\section*{Depth and insertion loss of a programmable interferometer mesh}

\subsection*{Problem}

A thin-film lithium niobate chip is to carry a programmable mesh with $N=12$ parallel waveguides that can realise any $N\times N$ unitary matrix $U$. Each building block is a Mach--Zehnder interferometer that joins two neighbouring waveguides. It has two balanced couplers and two adjustable phases. One further phase shifter sits on each output waveguide. Waveguides do not cross, and light runs from left to right without reflection.

The data are:
\begin{itemize}
\item Loss per interferometer: $A=0.15$ dB, equal for both of its waveguides.
\item Total optical power at the input: $P_{\mathrm{in}}=10$ mW.
\item Loss budget of the mesh: $B=2$ dB.
\item Bare waveguide sections and output phase shifters are taken as lossless.
\end{itemize}

A \emph{layer} is a set of interferometers that share no waveguide and therefore fit side by side. The \emph{depth} $D$ is the number of layers.

\begin{enumerate}
\item[(a)] How many interferometers are needed, and what are the depths of the triangular and the rectangular layout?
\item[(b)] Can another layout of this kind have a smaller depth than the rectangular one?
\item[(c)] Find the spread in loss between the least and the most lossy path in each layout.
\item[(d)] The spread is now removed: wherever a waveguide crosses a layer without meeting an interferometer, an attenuator of loss $A$ is inserted. Find the insertion loss and the output power of both layouts. Which layout meets the budget, and how many waveguides could each have within it?
\end{enumerate}

\subsection*{Solution}

\paragraph{Conventions.} The field amplitudes form a column vector, and the output is $U$ times the input. In a product of matrices, light meets the rightmost factor first. A phase setting $\phi$ multiplies the amplitude by $e^{i\phi}$. An interferometer at position $m$ joins waveguides $m$ and $m+1$, with $1\le m\le N-1$. Loss is left out until part (c).

\paragraph{One interferometer.} Let the phase $\phi$ act on the upper input and the phase $\theta$ on the upper arm between the couplers. Then
\begin{equation}
T=\frac{1}{2}
\begin{pmatrix}1&i\\ i&1\end{pmatrix}
\begin{pmatrix}e^{i\theta}&0\\0&1\end{pmatrix}
\begin{pmatrix}1&i\\ i&1\end{pmatrix}
\begin{pmatrix}e^{i\phi}&0\\0&1\end{pmatrix}
= i e^{i\theta/2}
\begin{pmatrix}e^{i\phi}s & c\\ e^{i\phi}c & -s\end{pmatrix},
\label{eq:T}
\end{equation}
with $s=\sin(\theta/2)$ and $c=\cos(\theta/2)$.

Such a block can set a chosen matrix element to zero. Multiplying $U$ by $T^\dagger$ from the right mixes columns $m$ and $m+1$. If a row holds $(a,b)$ in these columns, its new first entry is proportional to $a e^{-i\phi}s+bc$. It vanishes for
\begin{equation}
\tan\frac{\theta}{2}=\frac{|b|}{|a|},\qquad \phi=\pi+\arg a-\arg b .
\label{eq:right}
\end{equation}
Multiplying by $T$ from the left mixes rows $m$ and $m+1$. If a column holds $a$ above $b$ in these rows, its new lower entry is proportional to $e^{i\phi}ca-sb$. It vanishes for
\begin{equation}
\tan\frac{\theta}{2}=\frac{|a|}{|b|},\qquad \phi=\arg b-\arg a .
\label{eq:left}
\end{equation}
A zero denominator means $\theta=\pi$. If $a=b=0$, any setting serves, and the argument of a zero entry may be chosen freely.

\paragraph{(a) Triangular layout.} Work from the right. In row $N$, remove the entries in columns $1,2,\dots,N-1$ in this order, using positions $1,2,\dots,N-1$. Each step leaves the earlier zeros untouched. The last entry of the row then has modulus 1, so by unitarity the rest of column $N$ is zero. Repeat with row $N-1$ and positions $1,\dots,N-2$, and so on. A diagonal matrix $\Delta$ of phases remains:
\begin{equation}
U T_1^\dagger T_2^\dagger\cdots T_M^\dagger=\Delta
\quad\Longrightarrow\quad
U=\Delta\,T_M\cdots T_2T_1 ,
\end{equation}
where the subscripts number the steps. Chain $k$ of this procedure has $N-k$ interferometers, so that
\begin{equation}
M=\sum_{k=1}^{N-1}(N-k)=\frac{N(N-1)}{2}=\frac{12\times 11}{2}=66.
\label{eq:M}
\end{equation}

Place the interferometer of chain $k$ at position $m$ in layer $m+2(k-1)$. Within a chain the layer number rises with $m$. The blocks of chain $k-1$ that share a waveguide with it have positions up to $m+1$ and thus layers up to $m+2k-3$, which is one less. The order is respected. The last layer is reached by chain $N-1$ at $m=1$, which gives
\begin{equation}
D_{\mathrm{tri}}=2N-3=21.
\end{equation}
The chains cannot be packed more tightly: waveguide 2 meets position 1 in $N-1$ chains and position 2 in $N-2$ chains, hence $2N-3$ interferometers, no two of which can share a layer.

\paragraph{(a) Rectangular layout.} Now remove the entries below the diagonal one subdiagonal at a time. Subdiagonal $i$ contains the $i$ entries whose row number exceeds the column number by $N-i$; $i=1$ is the lower left corner.
\begin{itemize}
\item For odd $i$, go from the bottom entry upwards and multiply from the right. The entry in column $m$ is removed at position $m$, so $m=i,i-1,\dots,1$.
\item For even $i$, go from the top entry downwards and multiply from the left. The entry in row $m+1$ is removed at position $m$, so $m=N-i,\dots,N-1$.
\end{itemize}
In both cases, wherever one of the two mixed columns or rows already holds a required zero, the other holds a zero beside it. Earlier zeros therefore survive. At the end the matrix is upper triangular and unitary, hence diagonal. With $R_j$ for the right factors and $L_j$ for the left ones, both numbered in order of use,
\begin{equation}
U=L_1^\dagger L_2^\dagger\cdots L_q^\dagger\,\Delta_0\,R_p\cdots R_2R_1,
\qquad p+q=\frac{N(N-1)}{2}.
\end{equation}

The phases $\Delta_0$ sit in the middle of the mesh. They move to the output through the identity
\begin{equation}
T^\dagger(\theta,\phi)
\begin{pmatrix}e^{i\alpha}&0\\0&e^{i\beta}\end{pmatrix}
=-e^{i(\beta-\theta)}
\begin{pmatrix}e^{-i\phi}&0\\0&1\end{pmatrix}
T(\theta,\alpha-\beta),
\label{eq:move}
\end{equation}
which follows by inserting (\ref{eq:T}). Applied to $L_q^\dagger$ first and $L_1^\dagger$ last, it turns each inverse block into an ordinary interferometer and leaves all remaining phases at the output.

It remains to count layers. Assign to each block the layer
\begin{equation}
\ell=
\begin{cases}
i+1-m, & i \text{ odd},\\
2N-i-m, & i \text{ even}.
\end{cases}
\label{eq:layer}
\end{equation}
The sum $\ell+m$ is even and has one value for each subdiagonal. Light meets the subdiagonals in order of rising $\ell+m$: first the odd $i$ upwards, with sums up to $N$, then the even $i$ downwards, with sums from $N+1$. From one subdiagonal to a later one the sum grows by at least 2. Blocks that share a waveguide differ in $m$ by at most 1, so the later block has the larger $\ell$. Within one subdiagonal light meets the larger $m$ first, and this block has the smaller $\ell$. The order is thus respected. Inserting the ranges of $m$ in (\ref{eq:layer}) gives $1\le\ell\le N$, and for $N\ge3$ the block with $i=2$, $m=N-2$ lies in layer $N$. Therefore
\begin{equation}
D_{\mathrm{rect}}=N=12.
\end{equation}
The blocks fill all places with even $\ell+m$, like the dark fields of a chessboard.

\paragraph{(b) Minimum depth.} The $N\times N$ unitary matrices form a manifold of dimension $N^2$. A mesh with $M$ interferometers and $N$ output phases has $2M+N$ settings. By Sard's theorem, a smooth map from fewer than $N^2$ real settings cannot cover this manifold. Universality thus requires
\begin{equation}
2M+N\ge N^2\quad\Longrightarrow\quad M\ge\frac{N(N-1)}{2}.
\end{equation}

For odd $N$ a layer holds at most $(N-1)/2$ interferometers, so $D\ge N$. For even $N$ it holds at most $N/2$, so $D\ge N-1$. Equality would require every layer to be full. But in a full layer waveguide 1 must be paired with 2, then 3 with 4, and so on. All layers would have the same pairs, and no light could pass from waveguide 2 to waveguide 3. For even $N\ge4$ such a mesh is not universal. Hence
\begin{equation}
D\ge N\qquad (N\ge3).
\label{eq:min}
\end{equation}
For the chip, $11$ full layers would supply the required $66$ interferometers but would leave the waveguides in separate pairs. The rectangular layout with $12$ layers has the minimum depth.

\paragraph{(c) Spread between paths.} A path follows one waveguide and may change to the neighbour inside an interferometer. Its loss is $A$ times the number of interferometers on it.

In the triangular layout, waveguide 2 meets $2N-3=21$ of them and waveguide $N$ meets one. No path has more than one per layer, and each path has at least one. The spread is
\begin{equation}
(2N-4)A=20\times 0.15\ \mathrm{dB}=3.00\ \mathrm{dB}.
\end{equation}

In the rectangular layout with even $N$, odd layers occupy all waveguides, while even layers leave out waveguides 1 and $N$. A path along waveguide 1 therefore meets $N/2$ interferometers, the minimum, and a path along waveguide 2 meets $N$, the maximum. The spread is
\begin{equation}
\frac{N}{2}A=6\times 0.15\ \mathrm{dB}=0.90\ \mathrm{dB}.
\end{equation}

\paragraph{(d) Insertion loss with matched attenuators.} Each interferometer transmits the power fraction $\eta=10^{-A/(10\,\mathrm{dB})}=0.9661$. With the attenuators in place, every waveguide has this transmission in every layer. Each layer matrix is then $\sqrt{\eta}$ times a unitary matrix, and the whole mesh performs
\begin{equation}
U_{\mathrm{lossy}}=\eta^{D/2}\,U .
\end{equation}
The programmed matrix keeps its form and is scaled by a common factor. Since $U$ conserves power,
\begin{equation}
P_{\mathrm{out}}=\eta^{D}P_{\mathrm{in}},\qquad
A_{\mathrm{mesh}}=10\,\mathrm{dB}\,\log_{10}\frac{P_{\mathrm{in}}}{P_{\mathrm{out}}}=D\,A .
\label{eq:loss}
\end{equation}

For the two layouts this gives
\begin{align}
A_{\mathrm{tri}}&=21\times 0.15\ \mathrm{dB}=3.15\ \mathrm{dB}, &
P_{\mathrm{tri}}&=4.84\ \mathrm{mW},\\
A_{\mathrm{rect}}&=12\times 0.15\ \mathrm{dB}=1.80\ \mathrm{dB}, &
P_{\mathrm{rect}}&=6.61\ \mathrm{mW}.
\end{align}
The rectangular mesh meets the budget of $2$ dB and the triangular one does not. The difference is $(N-3)A=1.35$ dB, so the rectangular mesh delivers $1.36$ times the output power.

The budget allows at most
\begin{equation}
D_{\max}=\left\lfloor\frac{B}{A}\right\rfloor
=\left\lfloor\frac{2\ \mathrm{dB}}{0.15\ \mathrm{dB}}\right\rfloor=13
\end{equation}
layers. A rectangular mesh can then have $N=D_{\max}=13$ waveguides. A triangular mesh needs $2N-3\le D_{\max}$, which gives $N=\lfloor(D_{\max}+3)/2\rfloor=8$.

The comparison of the insertion loss $A_{\mathrm{mesh}}=DA$ with the budget $B$ is plotted against $N$ for both layouts with matched attenuators, at fixed $A=0.15$ dB and $B=2$ dB; only integer $N$ correspond to real meshes. The triangular line rises twice as steeply and crosses the budget just above $N=8$, the rectangular one only above $N=13$. At the chip's $N=12$ the budget lies between the two lines.

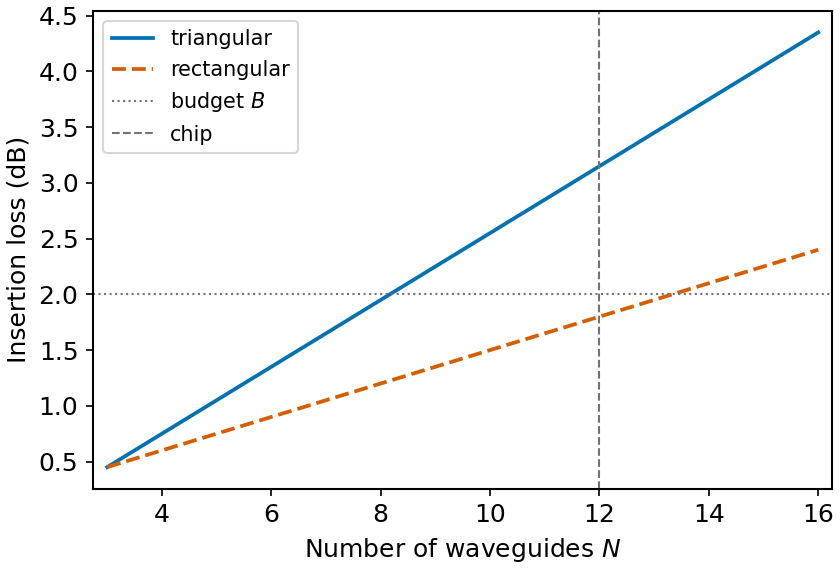

\paragraph{Results.}
\begin{center}
\begin{tabular}{lcc}
\hline
 & Triangular & Rectangular\\
\hline
Interferometers & 66 & 66\\
Depth in layers & 21 & 12\\
Path spread without attenuators & 3.00 dB & 0.90 dB\\
Insertion loss with attenuators & 3.15 dB & 1.80 dB\\
Output power with attenuators & 4.84 mW & 6.61 mW\\
Largest $N$ within the budget & 8 & 13\\
\hline
\end{tabular}
\end{center}

By (\ref{eq:min}) and (\ref{eq:loss}), no universal mesh of this kind with $12$ waveguides and the loss $A$ in every layer can have an insertion loss below $1.80$ dB.